Secular equations of an octahedral XY₆ unit, derived by two routes

1. Model, coordinates and result

An octahedral XY₆ unit, here a model of the SiF₆²⁻ ion of K₂SiF₆, is taken to be seven point masses that obey Newton's law and feel no external force. Atom X has mass m_X, carries the label 0 and rests at the origin. The six ligands Y have mass m_Y and rest at r e_i, where r is the bond length and the unit vectors e₁ to e₆ point along +x, −x, +y, −y, +z, −z, in that order. The reciprocal masses are μ_X = 1/m_X and μ_Y = 1/m_Y. Two bonds are cis when perpendicular (12 pairs) and trans when opposite (3 pairs). Each cis pair encloses an angle α_ij.

Atom i is displaced by u_i = (x_i, y_i, z_i). With d_i = u_i − u₀, bond i becomes the vector r e_i + d_i. To first order its length changes by e_i·d_i, and the cosine of the angle between two cis bonds becomes (e_j·d_i + e_i·d_j)/r. Since cos(90° + Δα) = −Δα to the same order,

Δr_i = e_i·d_i,   r Δα_ij = −(e_j·d_i + e_i·d_j).   (1)

The potential energy is taken to be

V = ½ f_r Σ Δr_i² + f_cis Σ_cis Δr_i Δr_j + f_trans Σ_trans Δr_i Δr_j
  + ½ f_α r² Σ Δα_ij² + f_rα r Σ Δr_i Δα_ij + f_αα r² Σ Δα_ij Δα_ik.   (2)

Each pair is counted once. The f_rα sum covers the 24 combinations of an angle with one of its own two bonds. The f_αα sum covers the 24 pairs of angles that share a bond and lie in perpendicular planes. All six constants have the unit N/m and are taken such that every distortion raises V. A bending field is called diagonal when it contains no product of two different angle changes, which here means f_αα = 0.

The result is stated in six normalised combinations:

S₁ = (Δr₁ + Δr₂ + Δr₃ + Δr₄ + Δr₅ + Δr₆)/√6
S₂ = (Δr₁ + Δr₂ − Δr₃ − Δr₄)/2
S₃ = (Δr₅ − Δr₆)/√2
S₄ = (Δα₁₅ + Δα₂₅ + Δα₃₅ + Δα₄₅ − Δα₁₆ − Δα₂₆ − Δα₃₆ − Δα₄₆)/√8
S₅ = (Δα₁₃ − Δα₁₄ − Δα₂₃ + Δα₂₄)/2
S₆ = (Δα₁₅ + Δα₂₅ − Δα₃₅ − Δα₄₅ − Δα₁₆ − Δα₂₆ + Δα₃₆ + Δα₄₆)/√8.   (3)

A prime denotes a time derivative. A normal mode varies as cos ωt, and λ = ω² = (2πcν)², where ν is the wavenumber and c the speed of light. Both routes will show that S″ = −GF S, so the values of λ are the eigenvalues of GF. The symmetric matrix G acts as an inverse mass and has the elements

A1g:  G₁₁ = μ_Y
Eg:   G₂₂ = μ_Y
F1u:  G₃₃ = μ_Y + 2μ_X,  G₃₄ = −4μ_X/r,  G₄₄ = (2μ_Y + 8μ_X)/r²
F2g:  G₅₅ = 4μ_Y/r²
F2u:  G₆₆ = 2μ_Y/r².   (4)

The labels are symmetry species of the octahedral group O_h, with A, E and F standing for onefold, twofold and threefold degeneracy. The symmetric stiffness matrix F has the elements

F₁₁ = f_r + 4f_cis + f_trans
F₂₂ = f_r − 2f_cis + f_trans
F₃₃ = f_r − f_trans,  F₃₄ = 2r f_rα,  F₄₄ = r²(f_α + 2f_αα)
F₅₅ = r² f_α
F₆₆ = r²(f_α − 2f_αα).   (5)

All other elements vanish. Four secular equations are therefore linear:

λ₁ = μ_Y(f_r + 4f_cis + f_trans)
λ₂ = μ_Y(f_r − 2f_cis + f_trans)
λ₅ = 4μ_Y f_α
λ₆ = 2μ_Y(f_α − 2f_αα).   (6)

The F1u equation is a quadratic, with λ₃ defined as its larger root and λ₄ as its smaller:

λ² − κ₁λ + κ₂ = 0,
κ₁ = (μ_Y + 2μ_X)(f_r − f_trans) + (2μ_Y + 8μ_X)(f_α + 2f_αα) − 16μ_X f_rα,
κ₂ = 2μ_Y(μ_Y + 6μ_X)[(f_r − f_trans)(f_α + 2f_αα) − 4f_rα²].   (7)

2. First route: Wilson's GF method with group theory

Step 1. The equation of motion in bonds and angles.

Collect the 21 Cartesian displacements in a column u and the 18 bond and angle changes in a column R. Equation (1) then reads R = Bu with a constant matrix B, and (2) reads V = ½ RᵀfR with a symmetric matrix f. If M is the diagonal matrix of the masses, Newton's law is Mu″ = −BᵀfR. Multiplying by BM⁻¹ gives

R″ = −(BM⁻¹Bᵀ) f R.

An orthogonal change from R to combinations S preserves this form and turns the two matrices into G and F. If a combination is written as S_k = Σ_n s_kn·u_n, with one vector s_kn for each atom n, then

G_kl = Σ_n μ_n s_kn·s_ln.   (8)

In words, multiply the coefficients that each Cartesian displacement has in S_k and S_l, divide by the mass of its atom, and add.

Step 2. The symmetry species.

Each of the 48 operations of O_h permutes the bonds among themselves and the angles among themselves. Its character in either set is the number of members it leaves in place. The table lists the operations that leave at least one in place, with their number n and the O_h characters of five species.

Operation                    n   Bonds  Angles  A1g  Eg  F1u  F2g  F2u
identity                     1     6      12     1    2    3    3    3
quarter turn about a bond    6     2       0     1    0    1   −1   −1
half turn about a bond       3     2       0     1    2   −1   −1   −1
half turn about a bisector   6     0       2     1    0   −1    1    1
mirror through four ligands  3     4       4     1    2    1   −1    1
diagonal mirror              6     2       2     1    0    1    1   −1

By the reduction formula, a species occurs as many times as the sum of n × (members left in place) × (its character), divided by 48. For F1u among the bonds this is (18 + 12 − 6 + 0 + 12 + 12)/48 = 1. The same sum for each column gives

bonds: A1g + Eg + F1u,
angles: A1g + Eg + F1u + F2g + F2u.

The dimensions add up to 6 and 12, so no further species occurs.

Step 3. The redundant angles.

Add (1) over the four angles of the xy plane. Because e₁ + e₂ = 0 and e₃ + e₄ = 0,

Δα₁₃ + Δα₁₄ + Δα₂₃ + Δα₂₄ = 0

for every displacement, and likewise in the other two planes. The operations permute these three sums as they permute x², y² and z², so the sums span A1g + Eg. These angle combinations vanish identically and drop out of both V and the equation of motion. What remains is

A1g + Eg + 2F1u + F2g + F2u,

with 15 coordinates, equal to the 3 × 7 − 6 vibrations of seven atoms.

Step 4. One coordinate for each species.

A combination of a given species is obtained from a function of that species. Give bond i the value of the function at e_i, give angle ij its value at e_i + e_j, and normalise. The functions 1 (A1g), x² − y² (Eg) and z (F1u), applied to the bonds, produce S₁, S₂ and S₃. The functions z (F1u), xy (F2g) and z(x² − y²) (F2u), applied to the angles, produce S₄, S₅ and S₆.

The masses and the potential are unchanged by every operation. By Schur's lemma, G and F then connect neither different species nor different partners of one species, and all partners have the same block. The six coordinates (3) thus determine all 15 roots, and S₃ with S₄ is the one coupled pair.

Step 5. The matrix G.

Insert (1) into (3). For example, r Δα₁₅ = −(z₁ − z₀) − (x₅ − x₀) and r Δα₂₅ = −(z₂ − z₀) + (x₅ − x₀), whose sum is −(z₁ + z₂ − 2z₀). Collecting all terms in this way gives

S₁ = (x₁ − x₂ + y₃ − y₄ + z₅ − z₆)/√6
S₂ = (x₁ − x₂ − y₃ + y₄)/2
S₃ = (z₅ + z₆ − 2z₀)/√2
S₄ = −(z₁ + z₂ + z₃ + z₄ − 4z₀)/(√2 r)
S₅ = −(y₁ − y₂ + x₃ − x₄)/r
S₆ = −(z₁ + z₂ − z₃ − z₄)/(√2 r).

Rule (8) now gives

G₁₁ = 6μ_Y/6,   G₂₂ = 4μ_Y/4,
G₃₃ = (2μ_Y + 4μ_X)/2,   G₄₄ = (4μ_Y + 16μ_X)/(2r²),
G₅₅ = 4μ_Y/r²,   G₆₆ = 4μ_Y/(2r²).

S₃ and S₄ share one displacement, z₀, with coefficients −2/√2 and 4/(√2 r). Hence G₃₄ = −4μ_X/r, which completes (4). The determinant of the F1u block is

det G = [(μ_Y + 2μ_X)(2μ_Y + 8μ_X) − 16μ_X²]/r² = 2μ_Y(μ_Y + 6μ_X)/r².   (9)

Step 6. The matrix F.

Set one S_k to unity and all other combinations to zero. Each bond or angle change then equals its coefficient in (3), and F_kk is twice the potential energy. By normalisation the squared terms contribute f_r or r²f_α to F_kk. Each interacting pair adds twice its constant times the product of its two coefficients, with a factor r² for two angles.

For S₁ there are 12 cis and 3 trans pairs, each with product 1/6, adding 4f_cis + f_trans. For S₂ there are 4 cis pairs with product −1/4 and 2 trans pairs with product 1/4, adding −2f_cis + f_trans. For S₃ one trans pair with product −1/2 adds −f_trans.

For S₄ and S₆, four perpendicular pairs of angles meet at bond 5 and four at bond 6. The products are 1/8 in S₄ and −1/8 in S₆, adding 2r²f_αα and −2r²f_αα. The angles of S₅ lie in one plane, so nothing is added.

With S₃ and S₄ both present, eight bond–angle combinations each contribute r f_rα S₃S₄/4 to V, so F₃₄ = 2r f_rα. This completes (5).

Step 7. The secular equations.

Each single block gives λ_k = G_kk F_kk, which is (6). For the F1u block, κ₁ is the trace of GF, namely G₃₃F₃₃ + 2G₃₄F₃₄ + G₄₄F₄₄, and κ₂ is det G times det F. Inserting (4), (5) and (9) gives (7).

3. Second route: Newton's law in Cartesian coordinates

Step 1. Sums and differences for opposite ligands.

Name a ligand by its axis a (x, y or z) and by the sign σ = ±1 of its position on that axis. Write its displacement along axis b as

q_ab + σ p_ab.

Thus q_ab is the mean displacement along b of the two ligands on axis a, and p_ab is half their difference. Define w_ab as q_ab minus the displacement of X along b. The nine p, the nine q and the three components of u₀ are 21 independent coordinates. The cross terms between p and q cancel within each pair, so the kinetic energy is

T = ½ m_X |u₀′|² + m_Y Σ_ab [(p_ab′)² + (q_ab′)²].   (10)

For the bond σa, and for the angle between bonds σa and τb with τ = ±1, equation (1) becomes

Δr = p_aa + σ w_aa,
r Δα = −τ w_ab − σ w_ba − στ(p_ab + p_ba).   (11)

Step 2. The potential.

In a sum over the signs, every term odd in σ or τ cancels. The first four sums of (2) become

Σ Δr_i² = 2 Σ_a (p_aa² + w_aa²),
Σ_cis Δr_i Δr_j = 4 Σ_(a<b) p_aa p_bb,
Σ_trans Δr_i Δr_j = Σ_a (p_aa² − w_aa²),
r² Σ Δα_ij² = 4 Σ_(a<b) [w_ab² + w_ba² + (p_ab + p_ba)²],

where a<b means the three pairs xy, xz and yz.

For the last two sums, consider the bond σz. By (11), the values of r Δα for its two angles in the xz plane add up to −2σw_xz, and those in the yz plane add up to −2σw_yz. Multiplying the total by Δr and summing over σ gives −4w_zz(w_xz + w_yz) for the f_rα term. Multiplying the two subtotals together and summing over σ gives 8w_xz w_yz for the f_αα term. Therefore

V = (f_r + f_trans) Σ_a p_aa² + 4f_cis Σ_(a<b) p_aa p_bb
  + 2f_α Σ_(a<b) (p_ab + p_ba)² + V_x + V_y + V_z,

V_z = (f_r − f_trans) w_zz² + 2f_α(w_xz² + w_yz²)
  + 8f_αα w_xz w_yz − 4f_rα w_zz(w_xz + w_yz),   (12)

with V_x and V_y obtained by cycling the axes.

Equations (10) and (12) split the motion into independent sets: the three p_aa, three pairs (p_ab, p_ba), and three sets of four coordinates, one set for each direction of motion. For a single coordinate S with T = (S′)²/(2G) and V = ½FS², the equation of motion is S″ = −GF S. Single elements of G and F can therefore be read from the two energies.

Step 3. Radial motion.

Each p_aa carries the mass 2m_Y, so

m_Y p_xx″ = −(f_r + f_trans) p_xx − 2f_cis(p_yy + p_zz),

with two cyclic copies. If all three equal p, the bracket with f_cis is 2p and the root is λ₁ of (6). If the three add up to zero, that bracket is −p_xx and the root is λ₂. There are two independent patterns with zero sum, so λ₂ is double.

In the first case (3) and (11) give S₁ = √6 p, and T = 3m_Y(p′)² = ½m_Y(S₁′)². For p_xx = −p_yy = p and p_zz = 0 they give S₂ = 2p, and T = 2m_Y(p′)² = ½m_Y(S₂′)². Hence G₁₁ = G₂₂ = μ_Y, and dividing the roots by μ_Y gives F₁₁ and F₂₂.

Step 4. Shear and rotation.

Put p_xy = s + φ and p_yx = s − φ. This pair has

T = 2m_Y[(s′)² + (φ′)²],   V = 8f_α s².

The coordinate φ has no restoring force: it is a rigid rotation about z through the angle φ/r. The shear s obeys 4m_Y s″ = −16f_α s, so λ₅ = 4μ_Y f_α. The three planes make this root triple.

Equations (3) and (11) give S₅ = −4s/r. The shear energies become T = m_Y r²(S₅′)²/8 and V = ½r²f_α S₅², so G₅₅ = 4μ_Y/r² and F₅₅ = r²f_α.

Step 5. Motion along z.

Let z_A = q_zz be the displacement of the two axial ligands, and let z_E = (q_xz + q_yz)/2 be the mean displacement of the four equatorial ones. Define

ξ = z_A − z₀,   η = z_E − z₀,   ζ = (q_xz − q_yz)/2.

Then w_zz = ξ, w_xz = η + ζ and w_yz = η − ζ, and the energies of this set are

T_z = ½m_X(z₀′)² + m_Y(z_A′)² + 2m_Y(z_E′)² + 2m_Y(ζ′)²,
V_z = (f_r − f_trans)ξ² − 8f_rα ξη + 4(f_α + 2f_αα)η² + 4(f_α − 2f_αα)ζ².   (13)

From (3) and (11),

S₃ = √2 ξ,   S₄ = −√8 η/r,   S₆ = −√8 ζ/r.   (14)

The coordinate ζ, in which one equatorial pair rises while the other falls, is uncoupled. It obeys 4m_Y ζ″ = −8(f_α − 2f_αα)ζ, which gives λ₆ of (6). Its kinetic energy is m_Y r²(S₆′)²/4, so G₆₆ = 2μ_Y/r². Substituting (14) into V_z gives F₃₃, F₃₄, F₄₄ and F₆₆ as listed in (5).

Step 6. Three bodies on a line.

The remaining coordinates describe three bodies: the axial pair, the equatorial square and atom X. The forces on the first two are

P = −∂V/∂ξ = −2(f_r − f_trans)ξ + 8f_rα η,
Q = −∂V/∂η = 8f_rα ξ − 8(f_α + 2f_αα)η.

Newton's law reads

2m_Y z_A″ = P,   4m_Y z_E″ = Q,   m_X z₀″ = −P − Q.

The sum of these equations says that the centre of mass is unaccelerated, which is the zero root of translation. Subtracting the acceleration of X from the other two gives

ξ″ = (μ_Y/2 + μ_X)P + μ_X Q,
η″ = μ_X P + (μ_Y/4 + μ_X)Q.   (15)

Insert P and Q and set ξ″ = −λξ, η″ = −λη. The resulting matrix has the trace

2(μ_Y/2 + μ_X)(f_r − f_trans) + 8(μ_Y/4 + μ_X)(f_α + 2f_αα) − 16μ_X f_rα = κ₁.

Its determinant is a product of two factors. The coefficients in (15) contribute μ_Y(μ_Y + 6μ_X)/8, and those in P and Q contribute 16[(f_r − f_trans)(f_α + 2f_αα) − 4f_rα²]. The product is κ₂, so (7) follows.

Finally, (14) gives P = −√2 ∂V/∂S₃ and Q = (√8/r) ∂V/∂S₄. Rewriting (15) as S″ = −G ∂V/∂S multiplies its two diagonal coefficients by 2 and 8/r² and its off-diagonal coefficient by −4/r. This yields the F1u block of (4). The determinant is multiplied by 16/r², which yields (9).

The three directions of motion make λ₃, λ₄ and λ₆ triple. The count is 1 + 2 + 3 + 3 + 3 + 3 = 15 vibrations, 3 rotations and 3 translations, which exhausts the 21 coordinates.

4. Consequences for a model SiF₆²⁻ ion

The dipole moment about the centre of mass transforms as F1u, and the polarisability as A1g + Eg + F2g. With both taken linear in the displacements, the selection rules allow ν₃ and ν₄ in infrared absorption and ν₁, ν₂ and ν₅ in Raman scattering. The F2u mode ν₆ is allowed in neither and is called silent.

Subtracting the first two lines of (6) isolates the cis stretch–stretch constant:

λ₁ − λ₂ = 6μ_Y f_cis.   (16)

Dividing the last two lines gives

ν₆/ν₅ = √[(f_α − 2f_αα)/(2f_α)].   (17)

A diagonal bending field therefore fixes the silent mode from a Raman-allowed one: ν₆ = ν₅/√2.

For a numerical case take m_X = 27.977 amu (²⁸Si) and m_Y = 18.998 amu (¹⁹F). The force constants are assumed parameters of the model: f_r = 300, f_cis = 40, f_trans = 30, f_α = 45 and f_rα = 20 N/m. The constant f_αα is either zero or an assumed 5 N/m. The bond length has cancelled from (6) and (7). The resulting wavenumbers, in cm⁻¹, are the model's and not those of K₂SiF₆.

Mode  Species  Allowed in  f_αα = 0  f_αα = 5 N/m
ν₁    A1g      Raman       662       662
ν₂    Eg       Raman       473       473
ν₃    F1u      infrared    710       736
ν₄    F1u      infrared    412       445
ν₅    F2g      Raman       401       401
ν₆    F2u      silent      284       250

The bend–bend constant changes ν₆/ν₅ from 0.707 to 0.624 and leaves all three Raman wavenumbers as they were. Those three wavenumbers therefore cannot decide whether the bending field is diagonal.

Equation (17) ties the silent mode to ν₅ only through f_αα, as the plot of the three lowest wavenumbers of the table against this constant shows, with f_α = 45 N/m and the masses and other constants held at the values above. The Raman mode ν₅ stays at 401 cm⁻¹, while ν₆ equals ν₅/√2 only at f_αα = 0 and falls towards zero as f_αα approaches f_α/2 = 22.5 N/m. The infrared mode ν₄ rises, because f_αα stiffens F₄₄ while it softens F₆₆.

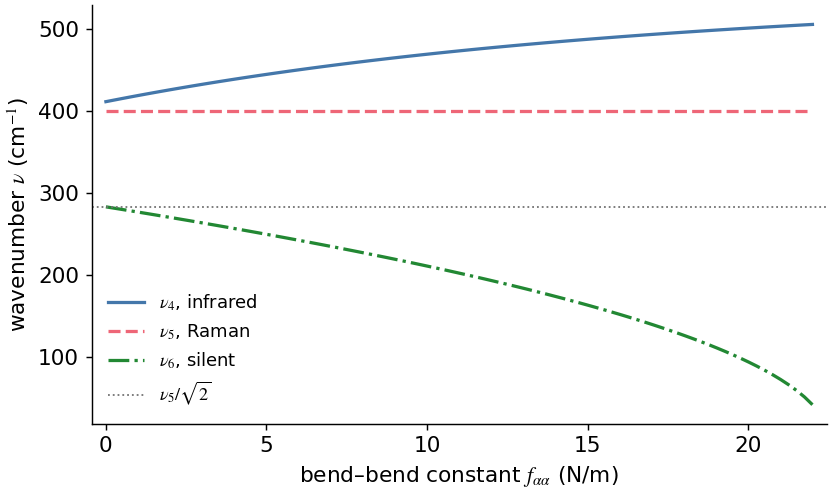

The mass of X is absent from (6), so replacing X by an isotope at fixed force constants leaves ν₁, ν₂, ν₅ and ν₆ unchanged. By (7), the product ν₃ν₄ is proportional to √(μ_Y + 6μ_X). For ³⁰Si, of mass 29.974 amu, the product is multiplied by 0.9729, whatever the force constants are.

5. What each route assumes

Both routes assume seven point masses, a regular octahedron at rest and six equal ligand masses. Both use the first-order geometry (1) and a quadratic potential with no linear term in the bond and angle changes. Both exclude external forces, so the model ion feels neither potassium ions nor neighbouring anions. Since (1) and (2) are common starting points, the agreement of the routes checks the algebra that follows them and does not check those premises.

The first route also uses the characters of O_h, the reduction formula and Schur's lemma, and it requires the three redundant angle combinations to be identified. It does not construct translations or rotations, because (1) gives zero for them. The particular form (2) is first needed in its Step 6. The block structure, the elements (4) and the determinant (9) consequently hold for any quadratic potential in the bond and angle changes that has octahedral symmetry. Such a potential enters through seven numbers: one for each of the four single blocks and three for F1u.

The second route uses no group theory, and it meets no redundancy because its 21 coordinates are independent. It obtains the separation from the explicit expression (12), so it establishes the result for the potential (2). The degeneracies and the six zero roots come out of the calculation. The combinations (3) serve to express its masses and stiffnesses as G and F, while the species names and the selection rules come from the symmetry analysis.

In both routes the sign of G₃₄ follows from the convention (3). Reversing S₄ reverses G₃₄ and F₃₄ together and leaves κ₁ and κ₂ unchanged. Relation (16) needs no premise about the bending constants, since none enters λ₁ or λ₂. The relation ν₆ = ν₅/√2 needs the additional premise F₅₅ = F₆₆, which for the potential (2) is equivalent to the diagonal bending field f_αα = 0.